# Electron-shading factor and floating voltage of a long trench

## Statement

A conductor at the bottom of a trench with insulating walls receives every vertically moving ion that enters the trench, but part of the electrons are intercepted by the walls. Let the walls have height $h$ and spacing $w$, and let $a=h/w$ be the aspect ratio. Under the premises listed below, the following holds.

**Shading factor.** The fraction of the entering electrons that reaches the bottom, averaged over the width of the trench, is

$$F=\sqrt{1+a^2}-a. \tag{1}$$

**Shading voltage.** The floating potential $V_f$ of the bottom conductor lies above the floating potential $V_0$ of a flat, unshaded conductor in the same plasma by

$$\Delta V=V_f-V_0=T_e\ln\frac1F=T_e\,\operatorname{arsinh}a. \tag{2}$$

**Range.** For electrons of mass $m$ and singly charged positive ions of mass $M$, equation (2) applies when

$$0\le a<a_{\max}=\sinh\Lambda,\qquad \Lambda=\frac12\ln\frac{M}{2\pi m}. \tag{3}$$

The electron temperature $T_e$ is expressed in volts, so that the thermal energy is $eT_e$, with $e$ the positive elementary charge. The coordinate $x$ runs across the trench from $0$ to $w$, $y$ runs along it, and $z$ points downward from the mouth at $z=0$ to the bottom at $z=h$. A flux is a number of particles per unit horizontal area and unit time. A current counts as positive when it brings positive charge to the conductor.

## Premises

1. **Geometry.** The trench is infinitely long, with vertical parallel walls. The conductor closes it from below and collects every particle that crosses the plane $z=h$.
2. **Electrons.** At the sheath edge, where the potential is $V_s$, the electrons moving toward the surface have a Maxwellian distribution with temperature $T_e$ and density parameter $n_s$.
3. **Ions.** The ions are cold and cross the sheath edge vertically, with density $n_s$ and the Bohm speed $u_B=\sqrt{eT_e/M}$.
4. **Field.** The sheath is stationary and planar. Its potential falls monotonically from $V_s$ at the sheath edge to the conductor potential $V<V_s$ at the mouth. Inside the trench the potential is uniform and equal to $V$; the field of charge collected by the insulator is omitted from the model.
5. **Collisions and surfaces.** There are no collisions and no ionisation in the sheath or the trench. All surfaces absorb the particles that strike them and emit none. The walls pass no charge to the conductor.
6. **Reference.** The unshaded conductor has its own planar sheath, with the same $V_s$, $n_s$ and $T_e$. A conductor is called floating when its net current is zero.

## Derivation

### Step 1. Electron flux at the mouth

Write $\sigma^2=eT_e/m$. By premise 2, the distribution of downward-moving electrons at the sheath edge is

$$f_s(\mathbf v_s)=\frac{n_s}{(2\pi\sigma^2)^{3/2}}\exp\left(-\frac{v_s^2}{2\sigma^2}\right).$$

An electron has potential energy $-e$ times the local potential. Conservation of energy therefore relates its speed $v$ at the mouth to its speed $v_s$ at the sheath edge:

$$\tfrac12mv_s^2=\tfrac12mv^2+e(V_s-V).$$

Because the potential is monotonic, every downward velocity at the mouth can be traced back to a downward velocity at the sheath edge. In collisionless motion the distribution function is constant along a trajectory (Liouville's theorem). Substituting for $v_s$ gives, for all $v_z>0$,

$$f(\mathbf v)=\frac{n_s\,e^{-(V_s-V)/T_e}}{(2\pi\sigma^2)^{3/2}}\exp\left(-\frac{v^2}{2\sigma^2}\right). \tag{4}$$

The sheath thus lowers the number of electrons by a Boltzmann factor and leaves them isotropic over the downward hemisphere, at the same temperature.

The flux is the integral of $v_zf$ over that hemisphere. The integrals over $v_x$ and $v_y$ each give $\sqrt{2\pi\sigma^2}$, and $\int_0^\infty v_z\,e^{-v_z^2/2\sigma^2}dv_z=\sigma^2$. Hence

$$\Gamma_e(V)=\Gamma_0\,e^{-(V_s-V)/T_e},\qquad \Gamma_0=n_s\sqrt{\frac{eT_e}{2\pi m}}. \tag{5}$$

### Step 2. Angular distribution in the cross-section

Motion along an infinitely long trench brings an electron no closer to a wall, so its fate is decided by the projection of its path on the $xz$ plane. Introduce polar coordinates for the projected velocity,

$$v_x=u\sin\varphi,\qquad v_z=u\cos\varphi,\qquad -\frac\pi2<\varphi<\frac\pi2 .$$

The element of flux becomes

$$v_zf\,d^3v=u^2f\,du\,dv_y\;\cos\varphi\,d\varphi .$$

By (4), $f$ depends on $u^2+v_y^2$ and is independent of $\varphi$. Integration over $u$ and $v_y$ therefore leaves a constant times $\cos\varphi\,d\varphi$. The cosine integrates to 2 over the allowed angles, so the share of the flux in $d\varphi$ is

$$p(\varphi)\,d\varphi=\tfrac12\cos\varphi\,d\varphi . \tag{6}$$

This distribution is the same at every point of the mouth and contains neither $V$ nor $T_e$.

### Step 3. Fraction that reaches the bottom

By premise 4, paths inside the trench are straight. An electron entering at $x_0$ with angle $\varphi$ would cross the plane $z=h$ at $x_0+h\tan\varphi$. It misses both walls if that point lies between $0$ and $w$.

At a given angle, the entry points that meet this condition fill a strip of width $w-h|\tan\varphi|$. They make up the fraction $1-a|\tan\varphi|$ of the mouth, which falls to zero at the limiting angle $\varphi_m=\arctan(1/a)$. Weighting with (6) and using the symmetry between positive and negative angles,

$$F=2\int_0^{\varphi_m}\tfrac12\cos\varphi\,(1-a\tan\varphi)\,d\varphi=\sin\varphi_m+a\cos\varphi_m-a .$$

With $\sin\varphi_m=1/\sqrt{1+a^2}$ and $\cos\varphi_m=a/\sqrt{1+a^2}$,

$$F=\frac{1+a^2}{\sqrt{1+a^2}}-a=\sqrt{1+a^2}-a,$$

which is (1). It equals 1 at $a=0$ and decreases monotonically, since $dF/da=a/\sqrt{1+a^2}-1<0$.

The same argument gives the distribution across the bottom. A point $x$ in the plane $z=h$ receives electrons from the directions that lead back to the mouth, $-(w-x)/h<\tan\varphi<x/h$. Along each of them $f$ keeps its value at the mouth. Integrating (6) between these limits gives the local flux as a fraction of $\Gamma_e$:

$$g(x)=\frac12\left[\frac{x}{\sqrt{x^2+h^2}}+\frac{w-x}{\sqrt{(w-x)^2+h^2}}\right]. \tag{7}$$

It equals $1/\sqrt{1+4a^2}$ at the centre and $1/(2\sqrt{1+a^2})$ at either wall. Each term in the bracket integrates over the width to $\sqrt{w^2+h^2}-h$, so the mean of $g$ is again $F$. The conductor is an equipotential that sums the current over its surface, and this mean is what enters its charge balance.

### Step 4. Ion flux

The sheath field is vertical, so it accelerates the ions without turning them. With no sources or losses in the sheath, their flux keeps its value at the sheath edge,

$$\Gamma_i=n_su_B=n_s\sqrt{\frac{eT_e}{M}}, \tag{8}$$

for any $V<V_s$. Vertical paths do not meet vertical walls, so the whole of this flux arrives at the bottom.

### Step 5. Current balance

The net current to the conductor, per unit area of trench opening, is

$$J(V)=e\left[\Gamma_i-F\,\Gamma_0\,e^{-(V_s-V)/T_e}\right]. \tag{9}$$

For the unshaded conductor, put $F=1$ and $J=0$. From (5) and (8), $\Gamma_0/\Gamma_i=\sqrt{M/2\pi m}=e^{\Lambda}$, and so

$$V_s-V_0=T_e\Lambda . \tag{10}$$

Using (10) to eliminate $V_s$ from (9), and writing $J_i=e\Gamma_i$,

$$J(V)=J_i\left[1-F\,e^{(V-V_0)/T_e}\right]. \tag{11}$$

The current vanishes when $e^{(V-V_0)/T_e}=1/F$, that is, at $V_f-V_0=T_e\ln(1/F)$. Since

$$\left(\sqrt{1+a^2}-a\right)\left(\sqrt{1+a^2}+a\right)=1,$$

it follows that $\ln(1/F)=\ln\left(a+\sqrt{1+a^2}\right)=\operatorname{arsinh}a$. This proves (2). The plasma density and both masses have cancelled from the difference.

The function $J(V)$ decreases strictly, so this zero is unique. It is also stable: below $V_f$ the conductor gains positive charge, and above $V_f$ it gains negative charge.

### Step 6. Range

Premise 4 requires a sheath that repels electrons. Combining (2) and (10), the potential drop above the floating trench is

$$V_s-V_f=T_e\left(\Lambda-\operatorname{arsinh}a\right). \tag{12}$$

It is positive when $a<\sinh\Lambda$, which is condition (3).

## Consequences

**Source of current.** A shaded conductor held at the unshaded potential $V_0$ collects, by (11), the current density

$$J(V_0)=J_i(1-F). \tag{13}$$

Toward a load connected between the conductor and a node at $V_0$, the trench therefore acts as a source with short-circuit current density (13) and open-circuit voltage (2).

**Role of the mouth potential.** The balance is reached because the sheath barrier drops by $\Delta V$, which raises the electron flux at the mouth to $\Gamma_i/F$. The bottom takes $\Gamma_i$ of this, and the walls take the remaining $(1/F-1)\Gamma_i$. If the mouth were held at $V_0$ and the paths inside stayed straight, the bottom would receive the electron flux $F\Gamma_i$ whatever its potential, and no balance would exist for $a>0$. Equation (2) thus rests on the part of premise 4 that puts the mouth at the potential of the conductor.

**Deep trenches.** Equation (2) can be written as

$$\frac{\Delta V}{T_e}=\ln 2a+\ln\frac{1+\sqrt{1+a^{-2}}}{2}.$$

The inequalities $\sqrt{1+s}<1+s/2$ and $\ln(1+s)<s$, valid for $s>0$, place the last term between $0$ and $1/(4a^2)$. Within the range (3), the voltage of a deep trench therefore grows as $T_e\ln 2a$, up to a positive remainder smaller than $T_e/(4a^2)$.

## Numerical illustration

Consider dense aluminium lines being etched in a Cl₂ plasma under a resist mask 1000 nm thick, with spaces of an assumed width of 500 nm. In the model, metal still covers the floor of the spaces and joins the lines into one conductor, which is isolated from the metal elsewhere on the wafer. The resist forms the insulating walls. An electron that passes the underside of the resist lands on aluminium, whether on the floor or on an etched sidewall. The height $h$ is therefore the resist thickness, and $a=$ 2.0.

The model plasma has an assumed electron temperature of 3 V and an assumed sheath-edge density of 5 × 10¹⁰ cm⁻³. Its ions are taken to be Cl₂⁺, of mass 70.9 amu, with no negative ions present. Then $\Lambda=$ 4.97 and $a_{\max}=$ 71.7, so condition (3) is met.

How does the shading voltage grow as the trench deepens? The plot shows equation (2) and its deep-trench form $T_e\ln 2a$ against the aspect ratio at $T_e=$ 3 V: the two differ by only 0.17 V at the $a=$ 2.0 of this example, and from there on each doubling of $a$ adds about 2.1 V. At $a_{\max}$ the shading voltage reaches the whole unshaded sheath drop, $T_e\Lambda=$ 14.9 V, so no barrier is left to repel electrons and the curves no longer apply beyond that line.

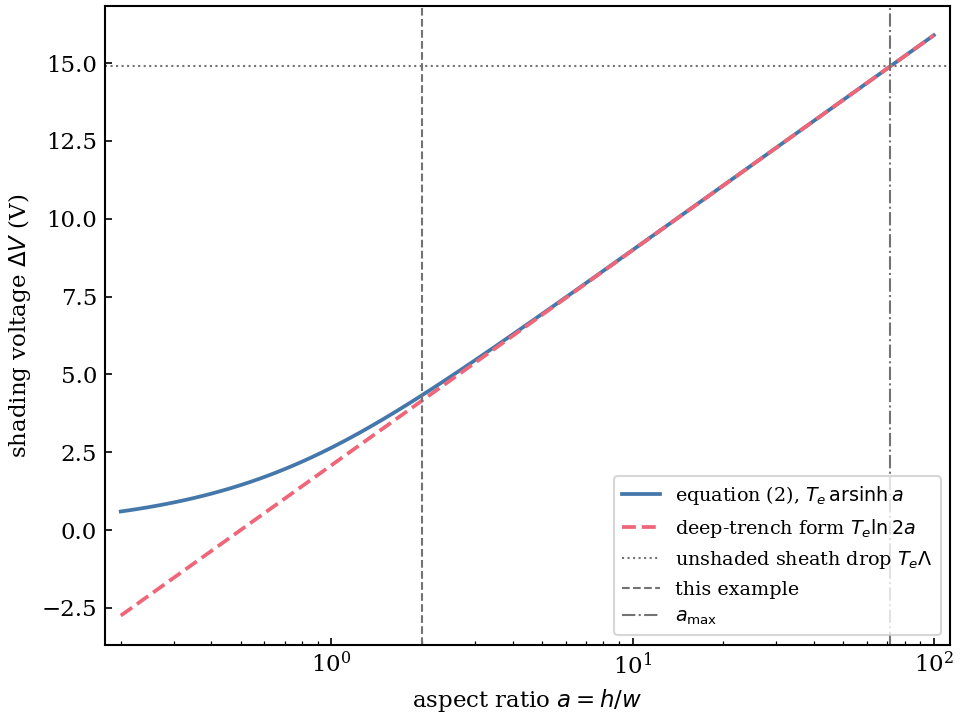

| Quantity | Equation | Value |
|---|---|---|
| Mean electron fraction $F$ | (1) | 0.236 |
| Local fraction at the centre | (7) | 0.243 |
| Local fraction at a wall | (7) | 0.224 |
| Ion current density $J_i$ | (8) | 16.2 A/m² |
| Short-circuit current density | (13) | 12.4 A/m² |
| Sheath drop, unshaded conductor | (10) | 14.9 V |
| Sheath drop, shaded conductor | (12) | 10.6 V |
| Shading voltage $\Delta V$ | (2) | 4.33 V |

Let the lines be connected to a transistor gate whose oxide has an assumed thickness of 5 nm, and let the substrate be held at $V_0$ by unshaded contacts. Take the oxide to carry no current and the whole potential difference to fall across it. In this model the gate then stands 4.33 V above the substrate, and the oxide field is $\Delta V/t_{\mathrm{ox}}=$ 0.866 V/nm, with $t_{\mathrm{ox}}$ the oxide thickness.